\section*{Question}

I joined a full-thickness silicon wafer to a full-thickness GaAs wafer by surface-activated bonding at 293 K, and I cut round coupons of 20 mm diameter from the pair. The silicon is 0.525 mm thick and the other crystal is 0.625 mm thick. I would like to anneal the coupons at 443 K. For the separation energy of the bond I assume 1 J/m\(^2\).

I was told that complete separation is energetically forbidden as long as
\begin{equation}
|\Delta\alpha\,\Delta T|<\sqrt{WC},
\end{equation}
where \(C\) depends on the thicknesses and biaxial moduli. Where does \(C\) come from, and does the bound cover my anneal? If it does not, would it help to thin the silicon first?

\section*{Answer}

The bound compares two energies per unit area: the elastic energy that separation would release, and the energy \(W\) that it would cost. With biaxial moduli \(M_i\) and thicknesses \(h_i\),
\begin{equation}
C=\frac{1}{M_1h_1}+\frac{1}{M_2h_2}+\frac{3(h_1+h_2)^2}{M_1h_1^3+M_2h_2^3}.
\label{C}
\end{equation}
With the model values used below, your full-thickness anneal lies outside the bound, and thinning the silicon far enough brings it inside. I derive \(C\) twice, first by minimising an energy and then by balancing forces.

\subsection*{Common ground: conventions and the energy balance}

Layer 1 (silicon) occupies \(0<z<h_1\), and layer 2 occupies \(-h_2<z<0\). The bond lies at \(z=0\). The pair was bonded flat and free of stress at \(T_0\), and \(\Delta T=T-T_0\). Released from its partner, layer \(i\) would expand in every direction by the free strain \(a_i=\alpha_i\Delta T\), with \(\alpha_i\) constant over the interval. The mismatch strain is
\begin{equation}
\delta=a_2-a_1=(\alpha_2-\alpha_1)\,\Delta T=\Delta\alpha\,\Delta T .
\end{equation}
Tensile stress and strain are positive. Positive curvature \(\kappa\) lifts the rim towards positive \(z\), so the silicon side is then concave.

\textbf{The modulus.} Both wafers are cubic crystals with (001) faces. Let the elastic in-plane strain be \(e\) in every in-plane direction, and let the stress normal to the wafer vanish. Then
\begin{equation}
0=C_{11}e_{zz}+2C_{12}e
\quad\Rightarrow\quad
e_{zz}=-\frac{2C_{12}}{C_{11}}\,e ,
\end{equation}
and the in-plane stress is
\begin{equation}
\sigma=(C_{11}+C_{12})e+C_{12}e_{zz}=Me,
\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{M}
\end{equation}
Two in-plane directions contribute to the elastic energy density, which is therefore
\begin{equation}
\tfrac12(\sigma e+\sigma e)=Me^2 .
\label{density}
\end{equation}
There is no factor \(\tfrac12\) left in front of \(Me^2\).

\textbf{The balance.} Let \(W\) be the free energy per unit area needed to turn the bonded interface into two separate surfaces at the anneal temperature. Let \(F\) be the elastic free energy of the bonded pair of area \(A\). After complete separation the elastic energy is zero if both wafers relax, and it cannot be negative in any case. The free energy therefore changes by
\begin{equation}
\Delta F_{\rm tot}\ge WA-F .
\label{balance}
\end{equation}
At constant temperature, and without work from outside, a spontaneous process cannot raise the free energy. Complete separation is thus forbidden if \(F<WA\). What remains is to find \(F\).

\subsection*{Route 1: minimum energy and the Cauchy--Schwarz inequality}

The theorem of minimum potential energy says that an unloaded linear elastic body has the lowest elastic energy among all continuous displacement fields. Any continuous trial field therefore gives an upper bound on \(F\). Take
\begin{equation}
u_x=(\varepsilon_0-\kappa z)x,\qquad
u_y=(\varepsilon_0-\kappa z)y,\qquad
u_z=\tfrac12\kappa(x^2+y^2)+g(z).
\label{trial}
\end{equation}
Its in-plane strain is \(\varepsilon_0-\kappa z\) in both directions. Its shear strains vanish. For instance,
\begin{equation}
2e_{xz}=\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}=-\kappa x+\kappa x=0 .
\end{equation}
The elastic part of the in-plane strain in layer \(i\) is
\begin{equation}
e(z)=\varepsilon_0-\kappa z-a_i .
\label{profile}
\end{equation}
Choose the continuous function \(g\) so that its slope in each layer is \(a_i-(2C_{12}/C_{11})e(z)\), with the constants of that layer. The normal stress then vanishes, and \eqref{density} gives the energy density.

Let \(e_1\) and \(e_2\) be the elastic strains at the two mid-planes, \(z=h_1/2\) and \(z=-h_2/2\). Within a layer, the strain is its mid-plane value plus a part that is odd about the mid-plane. The cross term integrates to zero, and the square of the odd part integrates to \(\kappa^2h_i^3/12\). The trial energy per unit area is
\begin{equation}
u=M_1h_1e_1^2+M_2h_2e_2^2+B\kappa^2,
\qquad
B=\frac{M_1h_1^3+M_2h_2^3}{12}.
\label{u}
\end{equation}

The three variables are not independent. From \eqref{profile},
\begin{equation}
e_1=\varepsilon_0-\frac{\kappa h_1}{2}-a_1,
\qquad
e_2=\varepsilon_0+\frac{\kappa h_2}{2}-a_2 .
\end{equation}
Subtracting removes \(\varepsilon_0\) and leaves one constraint,
\begin{equation}
\delta=e_1-e_2+\frac{H}{2}\,\kappa,
\qquad H=h_1+h_2 .
\label{constraint}
\end{equation}
Write the right-hand side as a scalar product, in which each variable carries the square root of its stiffness from \eqref{u}:
\begin{equation}
\delta=
\frac{1}{\sqrt{M_1h_1}}\bigl(\sqrt{M_1h_1}\,e_1\bigr)
-\frac{1}{\sqrt{M_2h_2}}\bigl(\sqrt{M_2h_2}\,e_2\bigr)
+\frac{H}{2\sqrt B}\bigl(\sqrt B\,\kappa\bigr).
\end{equation}
The Cauchy--Schwarz inequality now gives
\begin{equation}
\delta^2\le
\left(\frac1{M_1h_1}+\frac1{M_2h_2}+\frac{H^2}{4B}\right)u=Cu .
\end{equation}
Inserting \(B\) turns \(H^2/(4B)\) into \(3H^2/(M_1h_1^3+M_2h_2^3)\), so this is the \(C\) of \eqref{C}.

Equality holds when the two vectors are parallel, that is, for
\begin{equation}
e_1=\frac{\delta}{CM_1h_1},\qquad
e_2=-\frac{\delta}{CM_2h_2},\qquad
\kappa=\frac{\delta H}{2BC}.
\label{minimiser}
\end{equation}
These values satisfy \eqref{constraint}, since their sum there is \(\delta C/C\). The lowest trial energy is therefore \(\delta^2/C\), and the theorem yields
\begin{equation}
F\le A\,\frac{\delta^2}{C}.
\label{upper}
\end{equation}
If \(\delta^2<WC\), then \(F<WA\), and \eqref{balance} forbids complete separation. Taking the square root gives
\begin{equation}
|\Delta\alpha\,\Delta T|<\sqrt{WC}.
\label{result}
\end{equation}
The inequality in \eqref{upper} points the safe way. Stress relief near the rim can lower \(F\) below the trial energy, and this leaves the conclusion intact.

\subsection*{Route 2: force balance and the work of the mismatch}

This route does not minimise anything. It finds the forces in the bonded plate and then adds up the work that a growing mismatch puts into it.

Consider a laterally uniform part of the pair. The elastic stiffness of each crystal is unchanged by a quarter turn about the wafer normal, and the free strains are equal in all directions. The in-plane strain and curvature tensors of the unique linear solution must therefore be unchanged by a quarter turn, which makes each of them a multiple of the unit tensor. The strain varies linearly through the thickness, as in \eqref{profile}. The outer faces are free, and in a laterally uniform state the normal stress does not vary with \(z\). It is zero throughout, and \(\sigma=Me\) applies.

\textbf{Forces.} Let \(N_i\) be the force per unit width carried by layer \(i\). No outside force acts, so
\begin{equation}
\int_{-h_2}^{h_1}\sigma\,dz=N_1+N_2=0,
\qquad N_1=N,\quad N_2=-N .
\label{force}
\end{equation}
If layer 2 expands more on heating, it pulls layer 1 into tension, and \(N\) is positive.

\textbf{Moments.} Each layer contributes its force times the height of its mid-plane, plus the moment of the stress about that mid-plane, which is \(-\kappa M_ih_i^3/12\). The total moment vanishes:
\begin{equation}
\int_{-h_2}^{h_1}\sigma z\,dz
=N\frac{h_1}{2}+N\frac{h_2}{2}
-\kappa\,\frac{M_1h_1^3+M_2h_2^3}{12}=0 .
\label{moment}
\end{equation}
Hence
\begin{equation}
\kappa=\frac{6(h_1+h_2)}{M_1h_1^3+M_2h_2^3}\,N .
\label{kappa}
\end{equation}

\textbf{Fit at the bond.} The force divided by \(M_ih_i\) is the elastic strain at the mid-plane of a layer. The total strain at the bond must have the same value when it is reached from either side. Coming from layer 1, it is the mid-plane strain plus \(\kappa h_1/2\). Coming from layer 2, it is the mid-plane strain minus \(\kappa h_2/2\). Thus
\begin{equation}
a_1+\frac{N}{M_1h_1}+\frac{\kappa h_1}{2}
=a_2-\frac{N}{M_2h_2}-\frac{\kappa h_2}{2}.
\end{equation}
Collect the terms and insert \eqref{kappa}:
\begin{equation}
\delta=N\left[\frac1{M_1h_1}+\frac1{M_2h_2}
+\frac{3(h_1+h_2)^2}{M_1h_1^3+M_2h_2^3}\right]=CN .
\label{compliance}
\end{equation}
This gives \(C\) a mechanical meaning: it is the compliance that relates the mismatch to the force exchanged by the wafers. The first two terms are the stretching of each wafer, and the third is the bending of the pair.

\textbf{Work.} Now imagine that the free strains grow from zero to \(a_i\) while the moduli keep their values at the anneal temperature. In each small step, the elastic energy per unit area rises by
\begin{equation}
dU=\int_{-h_2}^{h_1}2\sigma\,de\,dz,
\qquad de=d\varepsilon_0-z\,d\kappa-da_i .
\end{equation}
The factor 2 counts the two in-plane directions. Splitting the integral gives
\begin{equation}
dU=2\,d\varepsilon_0\int\sigma\,dz
-2\,d\kappa\int\sigma z\,dz
-2N_1\,da_1-2N_2\,da_2 .
\end{equation}
The first integral vanishes by \eqref{force} and the second by \eqref{moment}. The rest is
\begin{equation}
dU=2N\,(da_2-da_1)=2N\,d\delta .
\end{equation}
With \(N=\delta/C\) at each stage, the stored energy follows as
\begin{equation}
U=\int_0^\delta\frac{2\delta'}{C}\,d\delta'=\frac{\delta^2}{C}.
\label{U}
\end{equation}
If this energy per unit area is taken for the whole pair, then \(F=AU\). Separation is forbidden by \eqref{balance} when \(\delta^2/C<W\), which is again \eqref{result}.

\subsection*{Equal wafers as a check}

For \(M_1=M_2=M\) and \(h_1=h_2=h\), the stretching terms sum to \(2/(Mh)\), and the bending term is \(3(2h)^2/(2Mh^3)=6/(Mh)\). Therefore
\begin{equation}
C=\frac{8}{Mh},
\qquad
|\Delta\alpha\,\Delta T|<\sqrt{\frac{8W}{Mh}} .
\end{equation}

\subsection*{What each route assumes}

\textbf{Both routes} assume the following.
\begin{itemize}
\item The pair is flat and free of stress at \(T_0\), and each layer has uniform thickness.
\item The response is linear elastic, with rotations small enough for the linear strain.
\item The crystals are cubic with (001) faces, and their moduli \(M_i\) are those at the anneal temperature.
\item No outside load does work, and the temperature is held constant during separation.
\item \(W\) is the free energy of separation at that temperature, the same over the whole bond.
\end{itemize}

\textbf{Route 1} adds the theorem of minimum potential energy. It does not assume that the actual strain is uniform, equal in all directions or linear in \(z\). Those are properties of the trial field. Its result \eqref{upper} is an upper bound on the stored energy, and it holds for a coupon of any lateral size, rim included.

\textbf{Route 2} adds lateral uniformity. It gives the energy per unit area as an equality, but for a region with uniform strain and curvature. Carrying it over to the whole coupon leaves out the different stress state near the rim. In return, it supplies the force \(N\) and shows what \(C\) means.

The bound works in one direction. When \(|\delta|\) exceeds \(\sqrt{WC}\), the bound no longer rules out complete separation. It does not follow that the pair separates, because the balance compares two end states and says nothing about the path between them.

\subsection*{Your anneal}

For silicon I use the compiled values \(C_{11}=\) 165.64 GPa and \(C_{12}=\) 63.94 GPa (Oses 2018), and a linear expansion of 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). Equation \eqref{M} gives \(M_1=\) 180 GPa. In place of the GaAs wafer I put a model cubic crystal with an assumed biaxial modulus of 120 GPa and an assumed expansion of 6 ppm/K. The results below belong to this model pair, not to GaAs itself. All these values are held constant up to the anneal temperature.

\textbf{Full thickness.} Equation \eqref{C} gives \(C=\) 0.0956 mm\(^2\)/J. The largest temperature rise covered by the bound is
\begin{equation}
\Delta T_{\max}=\frac{\sqrt{WC}}{|\Delta\alpha|},
\end{equation}
which is 90.9 K, so the bound covers anneals below 384 K. Your anneal is a rise of 150 K, and the mismatch strain is then 0.0510 percent. The trial energy \(\delta^2/C\) is 2.72 J/m\(^2\), which exceeds the assumed \(W\). The bound does not protect this anneal. It would do so if \(W\) were larger than 2.72 J/m\(^2\).

\textbf{Held flat.} Suppose that fixed, frictionless supports keep the pair flat without doing work. Then \(\kappa=0\), the bending term drops out of the Cauchy--Schwarz step, and \(C\) shrinks to
\begin{equation}
C_{\rm flat}=\frac1{M_1h_1}+\frac1{M_2h_2}.
\end{equation}
The pair stores more energy because it cannot relax by bending. The covered rise falls to 45.5 K. For equal wafers \(C_{\rm flat}=2/(Mh)\), a quarter of the free value, so flat support halves the covered rise.

\textbf{Thinned first.} Let the silicon be thinned at \(T_0\), while the pair is free of stress, with the bond left unchanged. For fixed \(\varepsilon_0\) and \(\kappa\), thinning removes part of an integral of the non-negative density \(Me^2\). The minimum over \(\varepsilon_0\) and \(\kappa\) therefore cannot rise, and \(C\) cannot fall. In the limit of a very thin layer 1,
\begin{equation}
\lim_{h_1\to0}M_1h_1C=1 ,
\end{equation}
so \(C\) grows as \(1/(M_1h_1)\), and the covered temperature rise grows as \(1/\sqrt{h_1}\).

Setting \(\delta^2=WC\) for your anneal and solving for \(h_1\) gives a silicon thickness of 0.0273 mm. Below it, the bound covers the anneal. The cases compare as follows, with the model crystal at full thickness in each.

\begin{center}
\begin{tabular}{lll}
Silicon & \(C\) (mm\(^2\)/J) & \(\Delta T_{\max}\) (K)\\
\hline
0.525 mm, held flat & 0.0239 & 45.5\\
0.525 mm, free to bend & 0.0956 & 90.9\\
0.02 mm, free to bend & 0.333 & 170
\end{tabular}
\end{center}

At 0.02 mm of silicon, your anneal gives \(\delta^2/C=\) 0.780 J/m\(^2\), which is below the assumed \(W\).

The covered temperature rise falls as the silicon gets thicker, whether the coupon is free to bend or held flat. Both curves show \(\Delta T_{\max}\) against \(h_1\) for the model pair, with the model crystal kept at 0.625 mm and \(W\) at 1 J/m\(^2\). The curve for free bending meets the 150 K rise of your anneal at 0.0273 mm, and the advantage of free bending shrinks towards thin silicon.

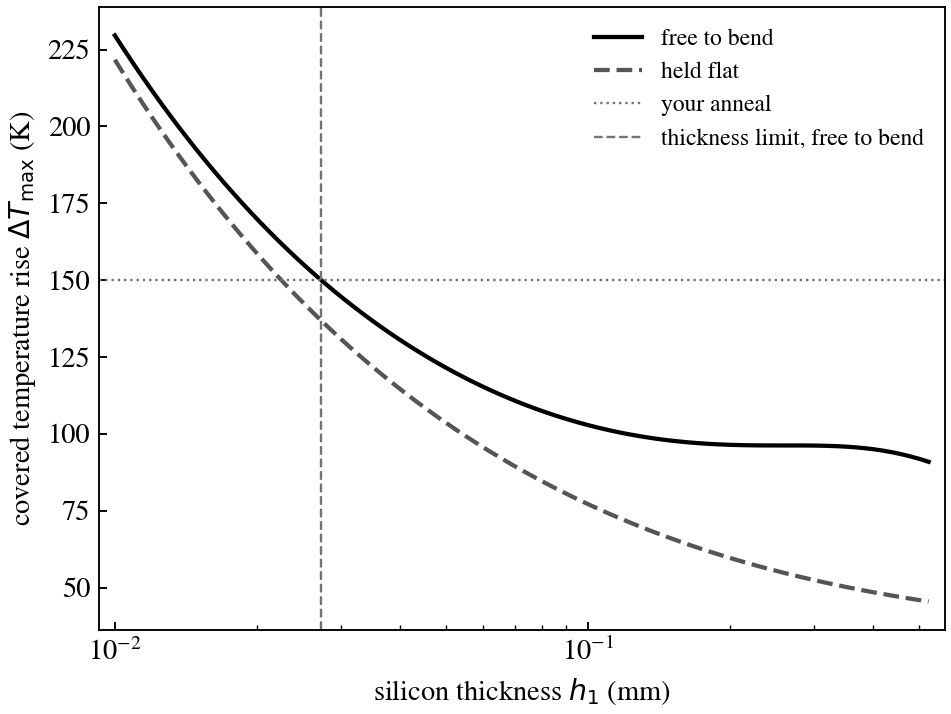

\textbf{Small rotations.} In a coupon of radius \(r\), the slope at the rim is \(\kappa r\). The linear strain drops a term of half the square of this slope. At your anneal temperature, \eqref{minimiser} gives \(\kappa=\) 0.665 m\(^{-1}\) for the full-thickness coupon, and the dropped term at the rim is 4.3 percent of \(\delta\). For the thinned coupon the share is smaller.

For the model pair, then, the order of steps matters: thin the silicon to less than 0.027 mm first, and anneal at 443 K afterwards, with the coupon free to bend. Complete separation is then energetically forbidden.